# Transfer-length error when silicide thins the film under a contact

## Premises and conventions

I take a silicon-on-insulator film of thickness $t$ and width $W$ carrying a row of identical silicide contacts. Each contact has length $l$ along the current and spans the full width. Silicide formation has consumed a depth $h<t$ of silicon, so a film of thickness $t-h$ remains below each contact. The gap between two neighbouring contacts is $d$.

The derivation rests on these premises:

1. The film is ohmic. Its sheet resistance is $R_s$ in the gaps and $R_k$ under the contacts, each uniform in its own region.
2. The potential in the film is uniform across the thickness and the width, so it depends on the lateral coordinate alone. The step in thickness at a contact edge adds no resistance of its own.
3. Each silicide contact is an equipotential.
4. Current crosses the horizontal silicide–silicon interface with a uniform specific contact resistivity $\rho_c$: the current density equals the local voltage difference divided by $\rho_c$.
5. The vertical side face of the recessed silicide passes no current. I lift this premise in a later section.
6. Current flows between two neighbouring contacts, and no current passes the far edge of either one.

I call $L_k=\sqrt{\rho_c/R_k}$ the true transfer length, because it will turn out to be the decay length of the potential under the contact. The ratio of the sheet resistances is $r=R_k/R_s$.

## Potential under one contact

I consider the contact that collects the current. Let $x=0$ be its front edge, facing the gap, and $x=l$ its far edge. I measure the film potential $V(x)$ from the potential of the silicide and count the lateral film current $I(x)$ positive towards larger $x$.

Ohm's law in the film gives

$$\frac{dV}{dx}=-\frac{R_k}{W}\,I .$$

A strip of length $dx$ loses the current $W V\,dx/\rho_c$ to the silicide, so charge conservation gives

$$\frac{dI}{dx}=-\frac{W}{\rho_c}\,V .$$

I differentiate the first equation and insert the second:

$$\frac{d^2V}{dx^2}=\frac{R_k}{\rho_c}\,V=\frac{V}{L_k^2}.$$

The condition $I(l)=0$ means $V'(l)=0$. With $V(0)=V_0$ the solution is

$$V(x)=V_0\,\frac{\cosh\big((l-x)/L_k\big)}{\cosh(l/L_k)} .$$

The current entering at the front edge follows from the slope there:

$$I(0)=-\frac{W}{R_k}V'(0)=\frac{W V_0}{R_k L_k}\tanh\frac{l}{L_k}.$$

The contact resistance is the front-edge voltage divided by this current:

$$R_c=\frac{V_0}{I(0)}=\frac{R_kL_k}{W}\coth\frac{l}{L_k}.$$

At the contact that supplies the current, the signs of $V$ and $I$ both reverse after reflection of the coordinate. Their ratio stays the same, so both contacts have the resistance $R_c$.

For a long contact I take $l/L_k\to\infty$. The relative excess over the limiting value is

$$\coth\frac{l}{L_k}-1=\frac{2}{e^{2l/L_k}-1},$$

which tends to zero. Hence

$$R_c\to\frac{R_kL_k}{W}=\frac{\sqrt{\rho_cR_k}}{W}.$$

The potential in this limit is $V_0e^{-x/L_k}$, which confirms $L_k$ as the decay length.

## The intercept of the spacing plot

The gap and the two contacts are in series, so the resistance between the contacts is

$$R_T(d)=\frac{R_s}{W}\,d+2R_c=\frac{R_s d+2R_kL_k}{W}$$

for long contacts. This is a straight line in $d$. Its slope contains the sheet resistance of the gap, whereas its value at $d=0$ contains the sheet resistance under the contacts.

I extend the line to $R_T=0$ and solve for the spacing:

$$d_0=-2L_k\frac{R_k}{R_s}.$$

The magnitude of the zero-resistance intercept is therefore

$$\boxed{\,|d_0|=2L_k\frac{R_k}{R_s}=2rL_k\,}$$

If I read half of this magnitude as a transfer length, I obtain the apparent value

$$L_x=\frac{|d_0|}{2}=rL_k .$$

The relative error is

$$\frac{L_x-L_k}{L_k}=r-1 .$$

It vanishes for $R_k=R_s$, is positive when the film under the contact is more resistive than the gap, and is negative when it is less resistive.

## What happens to the contact resistivity

The length computed from the gap's sheet resistance is $L_s=\sqrt{\rho_c/R_s}$. Since $R_k=rR_s$,

$$L_k=\frac{L_s}{\sqrt r},\qquad L_x=\sqrt r\,L_s,\qquad L_xL_k=L_s^2 .$$

So $L_s$ is the geometric mean of the apparent and true transfer lengths. For $r>1$ a more resistive film shortens the true length while it lengthens the apparent one.

If I also use the gap's sheet resistance to convert $L_x$ into a contact resistivity, I get

$$\rho_x=R_sL_x^2=R_s\,r^2\,\frac{\rho_c}{R_k}=r\rho_c .$$

The apparent contact resistivity is wrong by the same factor $r$ as the apparent transfer length. The correct conversion starts from $R_kL_k=R_s|d_0|/2$. Squaring it and using $R_kL_k^2=\rho_c$ gives

$$\rho_c=\frac{1}{R_k}\left(\frac{R_s|d_0|}{2}\right)^2 .$$

This formula needs $R_k$, which the line does not supply. With $W$ known, slope and intercept fix $R_s$ and the product $\rho_cR_k$. Every pair $(\rho_c,R_k)$ with the same product gives the same long-contact line.

## A measurement that separates the two unknowns

A contact of finite length supplies the missing equation. I place a voltage probe that draws no current on the film beyond the far edge. No current flows in that part of the film, so the probe reads $V(l)$ relative to the silicide. The end resistance is

$$R_e=\frac{V(l)}{I(0)}=\frac{R_kL_k}{W\sinh(l/L_k)} .$$

Dividing the contact resistance by it removes both $R_k$ and $W$:

$$\frac{R_c}{R_e}=\cosh\frac{l}{L_k},\qquad L_k=\frac{l}{\operatorname{arcosh}(R_c/R_e)} .$$

Here $R_c$ is half the resistance at $d=0$ for contacts of this same length $l$. With $L_k$ known, the remaining parameters are

$$R_k=\frac{WR_c}{L_k}\tanh\frac{l}{L_k},\qquad \rho_c=R_kL_k^2 .$$

## The ratio for a partly consumed film

I now add the premise that the silicon has one uniform resistivity $\rho$, which silicide formation leaves unchanged. Then

$$R_s=\frac{\rho}{t},\qquad R_k=\frac{\rho}{t-h},\qquad r=\frac{t}{t-h}.$$

The error is then set by geometry:

$$\frac{L_x-L_k}{L_k}=\frac{h}{t-h}.$$

It equals the consumed depth divided by the remaining thickness. At fixed $\rho$, $\rho_c$ and $t$, the apparent length $L_x=L_s\sqrt{t/(t-h)}$ grows without bound as $h\to t$.

## Letting the side face conduct

The recessed silicide also faces the gap film through a vertical wall of area $Wh$. I replace premise 5 by the assumption that this wall has the same contact resistivity $\rho_c$. The wall sees the front-edge voltage $V_0$ and draws the current $WhV_0/\rho_c$. The rest enters the film under the contact. For long contacts the total conductance of one contact is

$$\frac{1}{R_c'}=W\left(\frac{1}{R_kL_k}+\frac{h}{\rho_c}\right)=\frac{W(L_k+h)}{\rho_c},$$

where I used $R_kL_k=\rho_c/L_k$. Half the intercept magnitude becomes

$$L_x'=\frac{WR_c'}{R_s}=\frac{L_s^2}{L_k+h}=\frac{rL_k}{1+h/L_k}.$$

The side face thus reduces the apparent length by the factor $1+h/L_k$. It also removes the divergence: as $h\to t$, $L_k\to0$ and $L_x'\to L_s^2/t$.

To find the sign of the remaining error I insert $r=t/(t-h)$:

$$\frac{L_x'}{L_k}-1=\frac{h\,\big[L_k-(t-h)\big]}{(t-h)(L_k+h)} .$$

For $h>0$ the apparent length exceeds the true one exactly when $L_k>t-h$. Since $L_k^2=(\rho_c/\rho)(t-h)$, this condition is the same as $t-h<\rho_c/\rho$.

## Numerical illustration

I take a model silicon-on-insulator film of thickness 20 nm, of which nickel silicide has consumed 12 nm. The remaining thickness is 8.0 nm. The contacts are 10 µm wide and 1 µm long. I assume a film resistivity of 10 Ω µm and a contact resistivity of 10 Ω µm². The results below belong to this model.

The sheet resistances are $R_s=$ 500 Ω per square in the gap and $R_k=$ 1250 Ω per square under the silicide, so $r=$ 2.50. The true transfer length is $L_k=$ 89.4 nm. The contact length is 11.2 times this value, and the relative excess of $R_c$ over its long-contact limit is 3.9 × 10⁻¹⁰.

First I keep the side face blocked. For gaps of 0.5 µm and 2 µm the model gives total resistances of 47.4 Ω and 122 Ω. The line through these two points reaches zero resistance at $d_0=$ −0.447 µm.

| Quantity | True value in the model | Read from the line with $R_s$ |
|---|---|---|
| Transfer length (nm) | 89.4 | 224 |
| Contact resistivity (Ω µm²) | 10 | 25 |

Both readings are too large by the factor 2.50, as $r$ requires.

With a conducting side face of the same contact resistivity, the apparent transfer length is 197 nm. It still exceeds the true length, in agreement with the condition $L_k>t-h$, and the factor is now 2.20.

How far do the apparent and true transfer lengths separate as the silicide consumes more of the film? The plot shows them against the consumed depth $h$, with the film thickness fixed at 20 nm, the contact length at 1 µm, the film resistivity at 10 Ω µm and the contact resistivity at 10 Ω µm². All three curves start from the same value at $h=0$; the true length then falls while both apparent lengths rise, the one with a conducting side face more slowly.

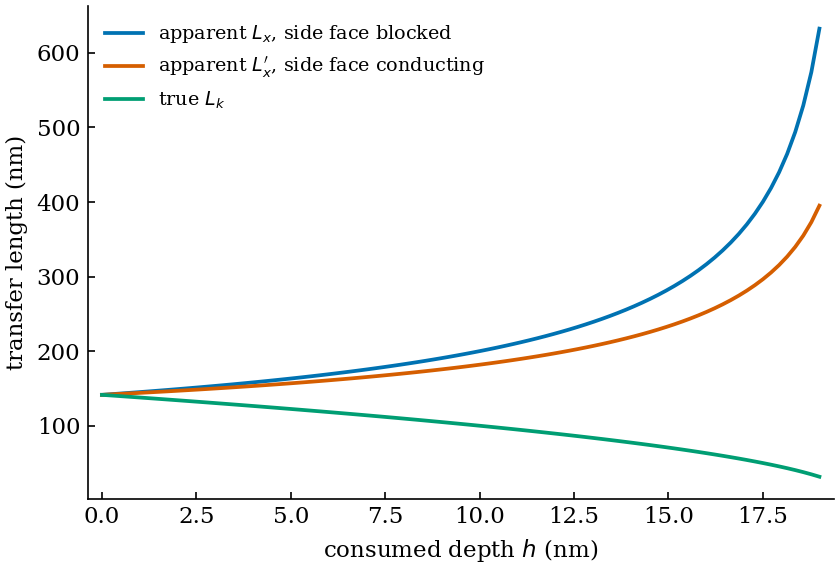

